Parabolic flow over one reactive wall: margin comments on the one-dimensional closure

A gas flows through a shallow channel of height H and loses a dilute reactant, of diffusivity D, to one wall, where it reacts with a first-order rate constant k. The other wall is inert. Downstream of the inlet region, the flux into the reactive wall equals the mixing-cup concentration times the closure constant

k_cl = k/(1 + 13kH/(35D)),   (1)

with a relative error of second order in kH/D. The comments below derive this result, bound its error from both sides and bound the length of the inlet region.

1. On what is assumed

The coordinate x runs along the flow from the start of the reactive wall. The coordinate y runs across the gap, from the reactive wall at y = 0 to the inert wall at y = H. The concentration c(x, y) is the number of reactant molecules per unit volume. There are six premises.

P1. The state is steady, nothing depends on the third coordinate, and the deposit does not change H.

P2. The gas is Newtonian, with uniform temperature, density and viscosity. The flow is laminar and fully developed, does not slip at the walls, and has mean speed U.

P3. The reactant is dilute, so that its consumption leaves the flow unchanged. It diffuses by Fick's law with constant D and does not react in the gas.

P4. The wall at y = 0 consumes the reactant irreversibly at the rate J = k c_w per unit area, where c_w = c(x, 0). The constant k is positive and has the dimension of a velocity. The wall at y = H takes up nothing.

P5. Diffusion along x is omitted.

P6. The gas arrives at x = 0 with a uniform concentration c_in.

Smallness of kH/D is a further premise of the expansion in comments 6 to 8. The bounds of comments 9 to 11 follow from P1 to P6 without it.

2. On the parabola and its moments

Under P2 the momentum balance reduces to μ d²u/dy² = dp/dx, where u is the axial velocity, μ the viscosity and dp/dx the constant pressure gradient. Two integrations, with u = 0 at both walls, make u proportional to η(1 − η), where η = y/H. The integral of η(1 − η) over the gap is 1/6, so

u = U w(η),   w(η) = 6η(1 − η),   ∫ w dη = 1.   (2)

Integrals without stated limits run from 0 to 1, and a prime means d/dη. Angle brackets denote the flow-weighted mean, ⟨f⟩ = ∫ w f dη. The mean of any polynomial follows from

⟨ηⁿ⟩ = 6[1/(n + 2) − 1/(n + 3)] = 6/((n + 2)(n + 3)).   (3)

The fraction of the total flow that passes between the level η and the inert wall is the integral of w from η to 1:

Q(η) = 1 − 3η² + 2η³.   (4)

It satisfies Q′ = −w, Q(0) = 1 and Q(1) = 0.

3. On the sign of the wall condition and the scaling

By P1, P3 and P5, convection along the channel balances diffusion across it:

U w ∂c/∂x = D ∂²c/∂y².

The Fick flux in the direction of increasing y is −D ∂c/∂y. The reactive wall lies below the gas, so the flux into it has the opposite sign, and P4 reads D ∂c/∂y = kc at y = 0. The concentration therefore rises away from that wall. At y = H the gradient vanishes.

Define a scaled distance ξ and the Damköhler number ε by

ξ = Dx/(UH²),   ε = kH/D.

Here ξ is the travel time x/U divided by the cross-stream diffusion time H²/D, and ε is that diffusion time divided by the reaction time H/k. The problem becomes

w ∂c/∂ξ = ∂²c/∂η²,   (5)

with ∂c/∂η = εc at η = 0, ∂c/∂η = 0 at η = 1, and c = c_in at ξ = 0. The one parameter left is ε, and slow deposition means ε ≪ 1.

4. On which mean obeys a balance

The number of molecules that cross a section per unit time and unit width is the integral of uc over y, which equals UH⟨c⟩. The mean c_m = ⟨c⟩ is the mixing-cup concentration: it is the concentration obtained by collecting the whole stream and stirring it.

Integrate (5) over η. Since w does not depend on ξ, the left side is dc_m/dξ. The right side is the gradient at η = 1 minus the gradient at η = 0, which is −εc_w. Thus

dc_m/dξ = −εc_w,   or   UH dc_m/dx = −k c_w = −J.   (6)

No expansion has been used. Equation (6) contains two unknowns, c_m and c_w, and a closure is a relation between them. Define the local effective rate constant by

J = k_eff c_m,   so that   k_eff = k c_w/c_m = −(D/H) d(ln c_m)/dξ.   (7)

The task is to find c_w/c_m.

5. On why k_eff tends to a constant

Solutions of (5) of the form φ(η) exp(−λξ) require

φ″ + λwφ = 0,   φ′(0) = εφ(0),   φ′(1) = 0.   (8)

This is a Sturm–Liouville problem with a continuous weight that is positive inside the interval. Its eigenvalues are simple and can be ordered as λ₀ < λ₁ < …. Its eigenfunctions φₙ are complete and orthogonal under ⟨ ⟩, and φ₀ does not change sign. Multiplying (8) by φ and integrating by parts gives

λ = [∫ (φ′)² dη + εφ(0)²]/⟨φ²⟩,   (9)

so every eigenvalue is positive. By Rayleigh's principle λ₀ is the minimum of this quotient. The trial function φ = 1 gives λ₀ ≤ ε, so λ₀ goes to zero with ε.

Orthogonality gives the expansion of the uniform inlet profile, 1 = Σ φₙ⟨φₙ⟩/⟨φₙ²⟩, where sums run over n ≥ 0 unless stated otherwise. Each term decays with its own exponential, and the flow-weighted mean of the solution is

c_m = c_in Σ Bₙ exp(−λₙξ),   Bₙ = ⟨φₙ⟩²/⟨φₙ²⟩.   (10)

The weights Bₙ are not negative, and setting ξ = 0 shows that Σ Bₙ = 1. Since φ₀ has one sign, B₀ is positive, and the lowest mode outlasts the others. The profile then keeps its shape while its amplitude decays. By (7), k_eff tends to the constant

k_∞ = Dλ₀/H.   (11)

Deriving the closure therefore means finding λ₀.

6. On where 13/35 comes from

Normalise the lowest mode by ⟨φ₀⟩ = 1, so that φ₀ = c/c_m in the developed region. Integrating (8) over the gap gives

λ₀ = εφ₀(0).   (12)

Because of the factor ε in (12), the profile to first order fixes the eigenvalue to second order.

At ε = 0 the lowest mode is φ₀ = 1, with the simple eigenvalue λ₀ = 0. For small ε write φ₀ = 1 + εf + O(ε²). Equation (12) then gives λ₀ = ε + O(ε²). The terms of order ε in (8) and in the normalisation are

f″ = −w,   f′(0) = 1,   f′(1) = 0,   ⟨f⟩ = 0.

Integrating once from the inert wall gives f′ = Q. The condition at the reactive wall is then met as well, since Q(0) = 1. A second integration gives

f = g − a,   g(η) = η − η³ + η⁴/2,   (13)

where g is the integral of Q from 0 to η and a is a constant. The two boundary conditions leave a undetermined. It is fixed by ⟨f⟩ = 0, that is, by the choice of the mixing-cup mean as reference. With the moments (3),

a = ⟨g⟩ = ⟨η⟩ − ⟨η³⟩ + ⟨η⁴⟩/2 = 1/2 − 1/5 + 1/14 = 13/35.   (14)

Since g(0) = 0, the wall value of f is −a. Equations (11) and (12) now give

k_∞/k = λ₀/ε = c_w/c_m = 1 − (13/35)ε + O(ε²).   (15)

7. On why the correction stands in the denominator

By (13), the concentration exceeds its wall value by εc_m g(η), to first order. The wall flux satisfies JH/D = εc_w, which differs from εc_m at second order. To first order the profile can therefore be written in terms of the flux that sustains it:

c − c_w = (JH/D) g(η).   (16)

Its flow-weighted mean is c_m − c_w = aJH/D. Adding the surface law c_w = J/k eliminates the wall concentration:

c_m = J [1/k + 13H/(35D)].   (17)

The bracket is 1/k_cl, which establishes (1). It is the sum of a surface resistance 1/k and a gas resistance 13H/(35D), both carrying the flux J. The mass-transfer coefficient J/(c_m − c_w) is 35D/(13H). The Sherwood number, defined as this coefficient times a length divided by D, is 35/13 for the length H and 70/13 for the hydraulic diameter 2H.

Expanding k/(1 + aε) reproduces (15). The quotient and the linear form k(1 − aε) differ at order ε², so the first-order calculation does not decide between them. The error of the quotient is found in comment 10.

8. On what the coefficient depends on

Put w = −Q′ in a = ∫ wg dη and integrate by parts. The boundary terms vanish because g(0) = 0 and Q(1) = 0, and g′ = Q, so

a = ∫ Q² dη.   (18)

The two factors of Q have separate origins. By (16), the diffusive flux across the level η is JQ, because the gas beyond that level supplies the share Q of the deposit. The concentration thus rises by (JH/D)Q dη across a layer dη. That rise is shared by all the gas beyond the layer, which has the weight Q in the mixing-cup mean. For a flat velocity profile the same steps give Q = 1 − η and a = 1/3, so the value 13/35 belongs to the parabola.

It also belongs to the mixing-cup mean. For the area mean c_a = ∫ c dη, equation (16) and ∫ g dη = 1/2 − 1/4 + 1/10 = 7/20 give

c_a − c_w = (7/20)JH/D,   c_m − c_a = (3/140)JH/D.

The two means differ at the same order in ε as the correction in (1). Using c_a in place of c_m therefore changes the coefficient, and the convected flux in (6) is no longer UH times the chosen mean.

9. On four sums over the modes

The error of (1) can be bounded without solving (8). Consider ψ″ = −wF for a given function F, with ψ′(0) = εψ(0) and ψ′(1) = 0. One integration shows that ψ′(η) is the integral of wF from η to 1, so that ψ(0) = ⟨F⟩/ε. A second integration, with the order of the two integrals exchanged, gives

ψ(η) = ∫ G(η, σ) w(σ) F(σ) dσ,   G(η, σ) = 1/ε + min(η, σ).   (19)

By (8), this operation multiplies φₙ by rₙ = 1/λₙ. The largest of these factors is r₀.

For F = 1 the solution is ψ = 1/ε + g. Its mean and mean square are

⟨ψ⟩ = r,   ⟨ψ²⟩ = r² + b,   where r = 1/ε + a and b = ⟨g²⟩ − a².

The number r is the total resistance in (17) in units of H/D. The decay rate that the closure predicts is accordingly λ_cl = k_cl H/D = 1/r. Squaring (13) gives g² = η² − 2η⁴ + η⁵ + η⁶ − η⁷ + η⁸/4, and (3) yields

b = 3/10 − 2/7 + 3/28 + 1/12 − 1/15 + 3/220 − (13/35)² = 0.01377.

Applying (19) term by term to the expansion of 1 in comment 5 gives the same function as ψ = Σ rₙφₙ⟨φₙ⟩/⟨φₙ²⟩. Taking its mean and mean square, with orthogonality, gives the first two sums:

Σ Bₙrₙ = r,   Σ Bₙrₙ² = r² + b.   (20)

The kernel G is continuous and symmetric, and its eigenvalues rₙ are positive. Mercer's theorem therefore gives G(η, σ) = Σ rₙφₙ(η)φₙ(σ)/⟨φₙ²⟩. Setting σ = η and taking the mean gives Σ rₙ = 1/ε + ⟨η⟩. Squaring G and taking the mean over both variables gives Σ rₙ². By symmetry that double integral is twice the part with σ > η, where G = 1/ε + η and the integral over σ supplies the factor Q(η):

Σ rₙ² = 2 ∫ (1/ε + η)² wQ dη.

Since 2wQ = −(Q²)′, integration by parts turns this into 1/ε² + (2/ε) ∫ Q² dη + 2 ∫ ηQ² dη. The first integral is a, by (18). With Q² = 1 − 6η² + 4η³ + 9η⁴ − 12η⁵ + 4η⁶, the last term is 6/35. The other two sums are thus

Σ rₙ = 1/ε + 1/2,   Σ rₙ² = r² + s,   (21)

where s = 6/35 − (13/35)² = 0.03347.

10. On what "correct to first correction" means

No rₙ exceeds r₀, so Σ Bₙrₙ² ≤ r₀ Σ Bₙrₙ. By (20) this says r₀ ≥ r + b/r. In the other direction, r₀² is one term of the second sum in (21), so r₀² < r² + s < (r + s/(2r))². Together,

r + b/r ≤ r₀ < r + s/(2r).   (22)

Now r₀/r = λ_cl/λ₀ = k_cl/k_∞. Dividing (22) by r gives the relative error of the closure:

bλ_cl² ≤ k_cl/k_∞ − 1 < (s/2)λ_cl²,   with λ_cl = ε/(1 + 13ε/35).   (23)

Three consequences follow. First, λ_cl < ε, so the error is below (s/2)ε². The term of first order in (1) is therefore right, and this proof does not rest on the series of comment 6. Second, b is positive, so k_cl overestimates the developed rate constant, and its error at order ε² does not vanish. Third, λ_cl < 35/13 for any ε, so under P1 to P6 the overestimate stays below (s/2)(35/13)² = 12.1 % however fast the surface reaction is.

11. On the inlet region

At x = 0 the wall is exposed to the undepleted gas, so c_w = c_m and k_eff = k. The closure describes what remains after the higher modes have decayed. Their rates can be bounded by subtracting r₀ from the first sum in (21) and using r₀ > r:

r₁ + r₂ + … < 1/2 − 13/35 = 9/70,   hence   λ₁ > 70/9.   (24)

Their weight can be bounded too. Equation (20) and Σ Bₙ = 1 give Σ Bₙ(rₙ − r)² = b. Each term with n ≥ 1 has r − rₙ > r − 9/70, which is positive because r > 13/35. Keeping just these terms gives

1 − B₀ < β,   where β = b/(r − 9/70)².   (25)

The bound β is less than 1 for any ε, and it is of order ε² for small ε. To first order, then, the lowest mode starts with the full amplitude c_in, and the one-dimensional model needs no correction to its inlet value.

For the local rate constant, (7) and (10) give

k_eff H/D = Σ Bₙλₙ exp(−λₙξ) / Σ Bₙ exp(−λₙξ).

At ξ = 0 the left side is ε, so Σ Bₙ(λₙ − λ₀) = ε − λ₀. Subtract λ₀ from both sides of the quotient. The new numerator has no term with n = 0 and is at most (ε − λ₀) exp(−λ₁ξ). The denominator is at least B₀ exp(−λ₀ξ). With (24), (25) and λ₀ < λ_cl, it follows that

0 ≤ k_eff/k_∞ − 1 < (k/k_∞ − 1) exp(−γξ)/(1 − β),   where γ = 70/9 − λ_cl.   (26)

This bound falls by a factor e over each length x_e = UH²/(γD). At the inlet the excess of k_eff over k_∞ is of first order in ε, the same order as the correction in (1). By (26), the excess is small compared with that correction once x is several times x_e, and (1) can then be used for the local flux.

12. On the resulting reactor model

With J = k_cl c_m, the balance (6) becomes UH dc_m/dx = −k_cl c_m. Its solution is

c_m = c_in exp(−x/ℓ),   ℓ = UH/k_cl = UH/k + 13UH²/(35D).   (27)

If each molecule consumed adds one atom to a film with n_s atoms per unit volume, the film thickens at the rate

v(x) = (k_cl c_in/n_s) exp(−x/ℓ).   (28)

Over a distance Δx the growth rate falls by the fraction 1 − exp(−Δx/ℓ). At fixed k, D and H, keeping this fraction constant on a longer substrate requires U to grow in proportion to Δx.

The length ℓ also has a meaning in the full problem. In a channel of unlimited length, the mean distance at which a molecule is deposited is the integral of xJ over x divided by the integral of J. By (6) and an integration by parts, this is the integral of c_m/c_in over x from 0 to ∞. By (10) and (20) it equals (UH²/D) Σ Bₙrₙ = (UH²/D)r = ℓ. The closure thus places the centroid of the deposit correctly for any ε, with the inlet region included.

Premise P5 can be checked for consistency on the developed solution. Integrated over the gap, the omitted term is DH d²c_a/dx² and the retained convective term is UH dc_m/dx. Both means decay as exp(−λ₀x/(H Pe)), where Pe = UH/D is the Péclet number. The ratio of the two terms therefore has the magnitude (λ₀/Pe²)(c_a/c_m), which is ε/Pe² to leading order. Keeping the correction 13ε/35 in (27) while omitting this term is consistent when Pe² ≫ 35/13.

Under P1 to P6, (1) holds as a first-order local law when ε ≪ 1 and x is several times x_e.

13. A numerical illustration: silicon from dichlorosilane at 900 °C

Take a model reactor in which dichlorosilane, diluted in hydrogen, deposits silicon by the overall reaction SiH₂Cl₂ → Si + 2HCl. The reaction is taken to obey P4, with no dependence on the HCl formed. The gas and both walls are at 900 °C, or 1173 K, and the pressure is 5 kPa. The channel height is 20 mm, the mean speed is 5 m/s, and the inlet mole fraction of dichlorosilane is X = 0.2 %. The lower wall is reactive from x = 0 onward, and a wafer forms the part of it between x = 150 mm and x = 450 mm.

Three parameters are assumed: a diffusivity D = 80 cm²/s, a surface rate constant k = 10 cm/s, and a film density n_s = 5 × 10²² atoms per cm³. The results below belong to this model.

The Damköhler number is ε = 0.250, and the gas resistance is 13ε/35 = 0.0929 times the surface resistance. Equation (1) gives

k_cl = 9.150 cm/s.

The gas at the wafer is thus at c_w/c_m = 0.915 of the mixing-cup concentration. The scaled decay rate is λ_cl = 0.22876, and by (23) the closure overestimates k_∞ by between 0.0721 % and 0.0876 %.

For a separate evaluation, make the quotient (9) stationary over combinations of 1, η, …, η⁷. This Ritz method gives the matrix problem Sz = λMz for the coefficients z. With indexes i and j from 0 to 7, the entries of M are 6/((i + j + 2)(i + j + 3)), by (3). The entries of S are ij/(i + j − 1) when both indexes are positive, ε when both are zero, and zero otherwise. The two lowest eigenvalues are λ₀ = 0.22859 and λ₁ = 14.2, the second of which satisfies (24). The first gives k_∞ = 9.144 cm/s, and k_cl exceeds this by 0.0731 %, inside the bounds. The uncorrected constant k is too high by 9.37 %, and the linear form k(1 − 13ε/35) is too low by 0.79 %.

The closure k_cl, the linear form and the uncorrected k are compared with the Ritz value of k_∞ in the plot, which shows the magnitude of each relative error against ε and marks the model reactor at ε = 0.250. At small ε the error of k is of first order, while the other two are of second order and that of the closure is the smaller. At large ε the errors of k and of the linear form keep growing, whereas that of the closure stays just under the upper bound in (23) and levels off below 12.1 %.

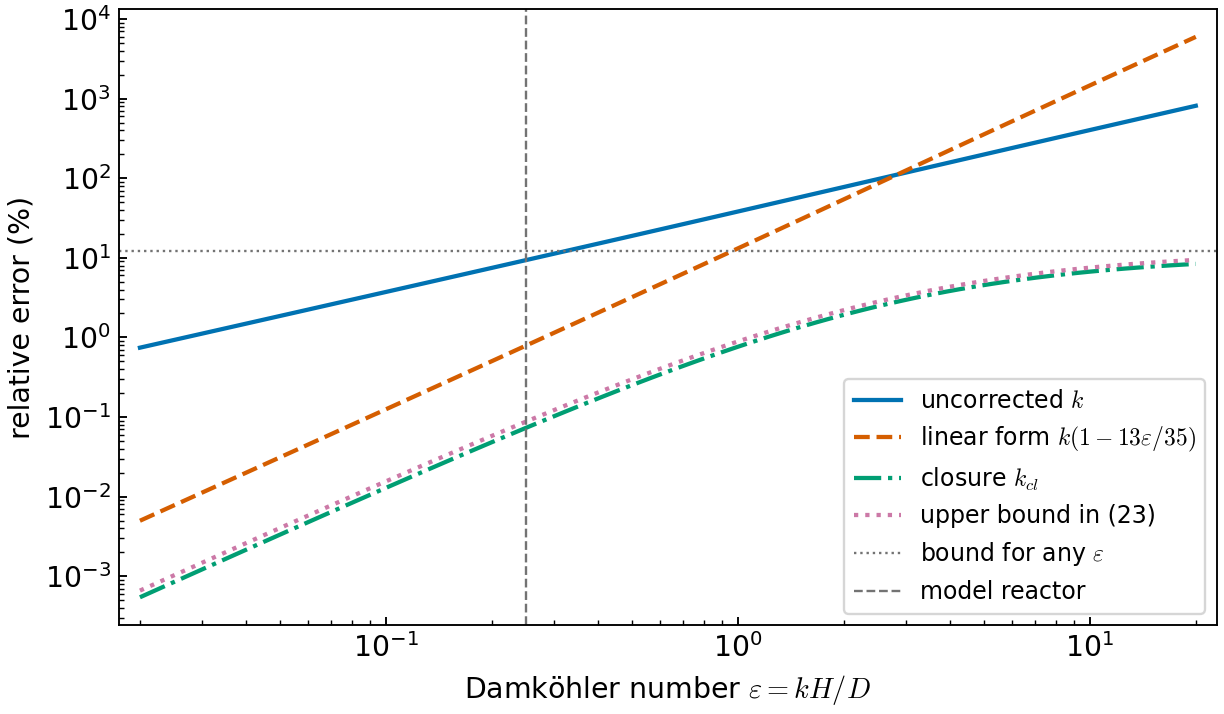

The Péclet number is 12.5, so the measure of axial diffusion is ε/Pe² = 0.0016, less than a fiftieth of the correction 13ε/35. The inlet length is x_e = 33.1 mm. By (25) the higher modes carry less than 0.0765 % of the inlet stream. By (26), k_eff at the leading edge of the wafer exceeds k_∞ by less than 0.101 %.

The ideal-gas law gives c_in = Xp/(k_B T) = 6.17 × 10¹⁴ molecules per cm³, where p is the pressure, T the absolute temperature and k_B Boltzmann's constant. The depletion length (27) is ℓ = 1.09 m. Equations (27) and (28) then give, along the wafer:

Leading edge, x = 150 mm: c_m/c_in = 0.872, v = 0.985 nm/s.
Centre, x = 300 mm: c_m/c_in = 0.760, v = 0.859 nm/s.
Trailing edge, x = 450 mm: c_m/c_in = 0.662, v = 0.749 nm/s.

With k in place of k_cl, the same equations would give 1.06 nm/s at the leading edge and a fall of 25.9 % across the wafer. With the gas resistance 13H/(35D) included, the model wafer grows at 0.985 nm/s at its leading edge, and the rate falls by 24.0 % from there to the trailing edge.